\section{End resistance and the parameters under a contact}

Front resistance and end resistance are two readings on the same contact. Together they determine the contact resistivity $\rho_c$ and the sheet resistance $R_{sk}$ of the semiconductor layer under the contact, without setting $R_{sk}$ equal to the sheet resistance $R_{sh}$ beside it. The derivation below treats a p$^+$ Ge layer with NiGe contacts as a one-dimensional transmission line.

\subsection{Structure and premises}

Three identical contacts, numbered 1, 2 and 3 from left to right, lie on a strip of p$^+$ Ge of width $W$. Each contact covers the full width of the strip and has length $L$ along it. The gap between contacts 1 and 2 is $d_1$, and that between contacts 2 and 3 is $d_2\neq d_1$. The premises are as follows.

\begin{enumerate}
\item The layer is insulated from the substrate, and it ends beyond the outer contacts. Current in it flows along the strip, and its potential is uniform over its width and thickness.
\item The sheet resistance is $R_{sk}$ under every contact and $R_{sh}$ in the gaps. Both are uniform, and they may differ.
\item The NiGe of each contact, with the metal on it, is an equipotential.
\item Current crosses the flat NiGe/Ge interface under the contact, not its side walls. The current density is proportional to the local voltage across the interface, with the uniform contact resistivity $\rho_c$ as the factor: voltage $=\rho_c\times$ current density.
\item All currents are steady, and the voltmeter draws none.
\end{enumerate}

\subsection{The line equations}

Let a current $I_0>0$ enter at contact 1 and leave at contact 2. Under contact 2, let $x$ run from the edge facing contact 1, $x=0$, to the far edge, $x=L$. Let $I(x)$ be the current in the layer, counted positive towards larger $x$, and let $V(x)$ be the potential of the layer minus that of the metal of contact 2.

A slice of length $dx$ has the series resistance $R_{sk}\,dx/W$. Ohm's law gives
\begin{equation}
\frac{dV}{dx}=-\frac{R_{sk}}{W}\,I .
\label{eq:ohm}
\end{equation}
The same slice has the interface area $W\,dx$, through which the current $WV\,dx/\rho_c$ passes into the metal. Conservation of charge gives
\begin{equation}
\frac{dI}{dx}=-\frac{W}{\rho_c}\,V .
\label{eq:cons}
\end{equation}
Differentiating \eqref{eq:ohm} and inserting \eqref{eq:cons} yields
\begin{equation}
\frac{d^2V}{dx^2}=\frac{V}{L_{Tk}^2},\qquad
L_{Tk}=\sqrt{\frac{\rho_c}{R_{sk}}} .
\label{eq:lt}
\end{equation}
The transfer length $L_{Tk}$ contains the sheet resistance under the contact, not the one in the gaps. The general solution, written about the far edge, is
\begin{equation}
V(x)=A\cosh\frac{L-x}{L_{Tk}}+B\sinh\frac{L-x}{L_{Tk}} ,
\label{eq:gen}
\end{equation}
and \eqref{eq:ohm} then gives the current
\begin{equation}
I(x)=\frac{W}{R_{sk}L_{Tk}}\left[A\sinh\frac{L-x}{L_{Tk}}+B\cosh\frac{L-x}{L_{Tk}}\right].
\label{eq:geni}
\end{equation}

\subsection{Boundary conditions}

Any steady current crossing $x=L$ would have to leave the part of the strip beyond it. The one terminal there is contact 3, which is connected to the voltmeter and carries no net current. Hence $I(L)=0$, and \eqref{eq:geni} gives $B=0$.

At the front edge $I(0)=I_0$. It is convenient to define
\begin{equation}
u=\frac{L}{L_{Tk}},\qquad
Z=\frac{R_{sk}L_{Tk}}{W}=\frac{\rho_c}{W L_{Tk}} ,
\label{eq:uz}
\end{equation}
where the two forms of $Z$ agree because $\rho_c=R_{sk}L_{Tk}^2$. Then $A=I_0Z/\sinh u$, and
\begin{equation}
V(x)=I_0Z\,\frac{\cosh[(L-x)/L_{Tk}]}{\sinh u},\qquad
I(x)=I_0\,\frac{\sinh[(L-x)/L_{Tk}]}{\sinh u} .
\label{eq:sol}
\end{equation}

\subsection{Front and end resistance}

The front resistance is $R_f=V(0)/I_0$, and the end resistance is $R_e=V(L)/I_0$. From \eqref{eq:sol},
\begin{equation}
R_f=Z\coth u=\frac{\rho_c}{WL_{Tk}}\coth\frac{L}{L_{Tk}},\qquad
R_e=\frac{Z}{\sinh u}=\frac{\rho_c}{WL_{Tk}\sinh(L/L_{Tk})} .
\label{eq:rfre}
\end{equation}
Their ratio is free of $Z$:
\begin{equation}
\frac{R_f}{R_e}=\cosh\frac{L}{L_{Tk}} .
\label{eq:ratio}
\end{equation}

\subsection{How the two are read}

\textbf{End resistance.} With current flowing from contact 1 to contact 2, the voltmeter is connected between contacts 3 and 2. No current flows in the gap between them, so the layer at the near edge of contact 3 has the potential of the layer at $x=L$. Under contact 3 the layer current vanishes at both edges. Applied there, \eqref{eq:geni} gives $B=0$ from the far edge and then $A\sinh u=0$ from the near edge. Hence $A=0$, and the metal of contact 3 has the potential of the layer beneath it. The voltmeter therefore reads
\begin{equation}
V_{32}=V(L)=I_0R_e .
\label{eq:vend}
\end{equation}

\textbf{Front resistance.} At contact 1 the current passes from metal to layer. With position measured from its inner edge outwards, $V$ and $I$ both change sign relative to contact 2. The equations are linear, so the ratio $V(0)/I(0)$ is again $R_f$. The same holds for the pair 2 and 3, with contact 1 left open. The two-terminal resistances, with lead resistance excluded, are
\begin{equation}
R_{12}=2R_f+\frac{R_{sh}d_1}{W},\qquad
R_{23}=2R_f+\frac{R_{sh}d_2}{W} .
\label{eq:pairs}
\end{equation}
Subtracting them gives $R_{sh}$, and eliminating $R_{sh}$ gives $R_f$:
\begin{equation}
R_{sh}=\frac{W(R_{23}-R_{12})}{d_2-d_1},\qquad
R_f=\frac{d_2R_{12}-d_1R_{23}}{2(d_2-d_1)} .
\label{eq:rfread}
\end{equation}

\subsection{Solving for the parameters}

For $u>0$ the function $\cosh u$ rises strictly from 1 without bound. Each pair of readings with $R_f>R_e>0$ therefore fixes one value of $u$, while readings with $R_e\geq R_f$ contradict the premises. With $r=R_f/R_e$, the equation $e^{u}+e^{-u}=2r$ is quadratic in $e^u$. Its root larger than 1 gives
\begin{equation}
u=\ln\!\left(r+\sqrt{r^2-1}\right),\qquad L_{Tk}=\frac{L}{u} .
\label{eq:u}
\end{equation}
Because $\coth^2u-1/\sinh^2u=1$, \eqref{eq:rfre} also gives
\begin{equation}
Z=\sqrt{R_f^2-R_e^2} .
\label{eq:z}
\end{equation}
The two forms of $Z$ in \eqref{eq:uz} then deliver the parameters one by one:
\begin{equation}
\rho_c=WL_{Tk}Z=\frac{WL}{u}\sqrt{R_f^2-R_e^2},\qquad
R_{sk}=\frac{WZ}{L_{Tk}}=\frac{Wu}{L}\sqrt{R_f^2-R_e^2} .
\label{eq:result}
\end{equation}
The gap value $R_{sh}$ does not appear in \eqref{eq:result}. It has served to remove the gap from the two-terminal readings.

\subsection{How reading errors propagate}

Let $\varphi=dR_f/R_f$ and $\varepsilon=dR_e/R_e$ be small relative errors, with $L$ and $W$ known. Differentiating $\cosh u=R_f/R_e$ gives $\sinh u\,du=\cosh u\,(\varphi-\varepsilon)$, so that
\begin{equation}
\frac{dL_{Tk}}{L_{Tk}}=-\frac{du}{u}=-\frac{\coth u}{u}\,(\varphi-\varepsilon) .
\label{eq:dlt}
\end{equation}
Differentiating $Z^2=R_f^2-R_e^2$ and dividing by $2Z^2$ gives
\begin{equation}
\frac{dZ}{Z}=\coth^2u\;\varphi-\frac{\varepsilon}{\sinh^2u} .
\label{eq:dz}
\end{equation}
By \eqref{eq:result}, the relative error of $\rho_c$ is the sum of these two, and that of $R_{sk}$ is their difference:
\begin{align}
\frac{d\rho_c}{\rho_c}&=\left(\coth^2u-\frac{\coth u}{u}\right)\varphi
+\left(\frac{\coth u}{u}-\frac{1}{\sinh^2u}\right)\varepsilon ,
\label{eq:drho}\\
\frac{dR_{sk}}{R_{sk}}&=\left(\coth^2u+\frac{\coth u}{u}\right)\varphi
-\left(\frac{\coth u}{u}+\frac{1}{\sinh^2u}\right)\varepsilon .
\label{eq:drsk}
\end{align}

For $u\to0$, the expansion $\coth u=1/u+u/3+\dots$ shows that the coefficients in \eqref{eq:drho} tend to $1/3$ and $2/3$. The coefficient of $\varphi$ in \eqref{eq:drsk} grows as $2/u^2$. A contact much shorter than $L_{Tk}$ thus still yields $\rho_c$, but it amplifies the errors in $R_{sk}$.

For large $u$ the end resistance itself becomes small. A fixed absolute error $\Delta R_e$ corresponds to $\varepsilon=\Delta R_e\sinh u/Z$. Its contribution to $d\rho_c/\rho_c$ is
\begin{equation}
\left(\frac{\cosh u}{u}-\frac{1}{\sinh u}\right)\frac{\Delta R_e}{Z} ,
\label{eq:long}
\end{equation}
which grows without bound as $u$ increases at fixed $Z$. The separation of both parameters therefore calls for a contact length neither far below nor far above $L_{Tk}$.

The relative errors of $\rho_c$ and $R_{sk}$ caused by a fixed absolute error $\Delta R_e$ are plotted in magnitude, in units of $\Delta R_e/Z$, against $u=L/L_{Tk}$, with $Z$ held fixed and $R_f$ free of error. The error of $R_{sk}$ is smallest at $u=$ 1.6 and grows towards both shorter and longer contacts, whereas that of $\rho_c$ rises steadily with $u$.

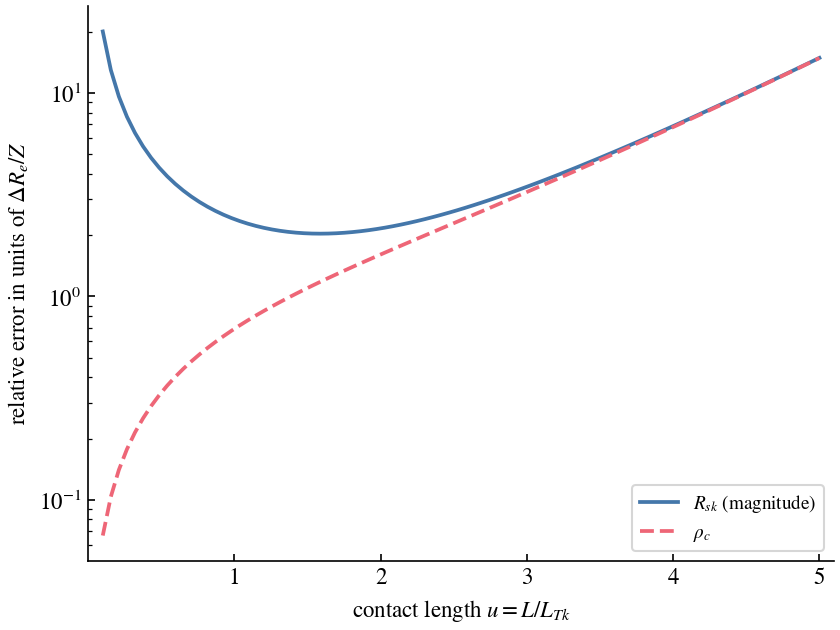

\subsection{Numerical illustration: NiGe on p$^+$ Ge}

Consider a model structure with NiGe contacts on p$^+$ Ge that satisfies the premises. The dimensions and readings are set for this exercise: $W=$ 2000 nm, $L=$ 400 nm, $d_1=$ 1000 nm and $d_2=$ 2000 nm. The two-terminal readings are $R_{12}=$ 82.4 $\Omega$ and $R_{23}=$ 122.4 $\Omega$. A current of 0.1 mA from contact 1 to contact 2 produces $V_{32}=$ 0.86 mV.

\textbf{Step 1.} Equation \eqref{eq:rfread} gives $R_{sh}=$ 80 $\Omega$ per square and $R_f=$ 21.2 $\Omega$. Equation \eqref{eq:vend} gives $R_e=$ 8.60 $\Omega$.

\textbf{Step 2.} The ratio is $r=$ 2.47. From \eqref{eq:u}, $u=$ 1.55 and $L_{Tk}=$ 258 nm. From \eqref{eq:z}, $Z=$ 19.4 $\Omega$.

\textbf{Step 3.} Equation \eqref{eq:result} gives $\rho_c=$ 9.99 × 10⁻⁸ $\Omega\,\mathrm{cm}^2$ and $R_{sk}=$ 150 $\Omega$ per square. The sheet resistance under the contact is 1.88 times that in the gaps.

\textbf{Step 4.} To first order, an $R_f$ that is 1\,\% too high raises $\rho_c$ by 0.492 \% and $R_{sk}$ by 1.90 \%. An $R_e$ that is 1\,\% too high raises $\rho_c$ by 0.508 \% and lowers $R_{sk}$ by 0.902 \%.

\textbf{Step 5.} Suppose instead that the end reading is left out and $R_{sk}$ is set equal to $R_{sh}$. With $v=L\sqrt{R_{sh}/\rho_c'}$, where $\rho_c'$ is the contact resistivity so inferred, the front resistance in \eqref{eq:rfre} becomes
\begin{equation}
R_f=\frac{R_{sh}L}{Wv}\coth v
\quad\Longrightarrow\quad
v\tanh v=\frac{R_{sh}L}{WR_f} .
\label{eq:equal}
\end{equation}
The root is $v=$ 0.994, which gives $\rho_c'=R_{sh}L^2/v^2=$ 1.30 × 10⁻⁷ $\Omega\,\mathrm{cm}^2$. This is 1.30 times the value from Step 3. Equal sheet resistances would also require an end resistance $R_f/\cosh v=$ 13.8 $\Omega$, larger than the 8.60 $\Omega$ read. Within the model, the end reading thus rules out $R_{sk}=R_{sh}$ and removes the resulting overestimate of $\rho_c$.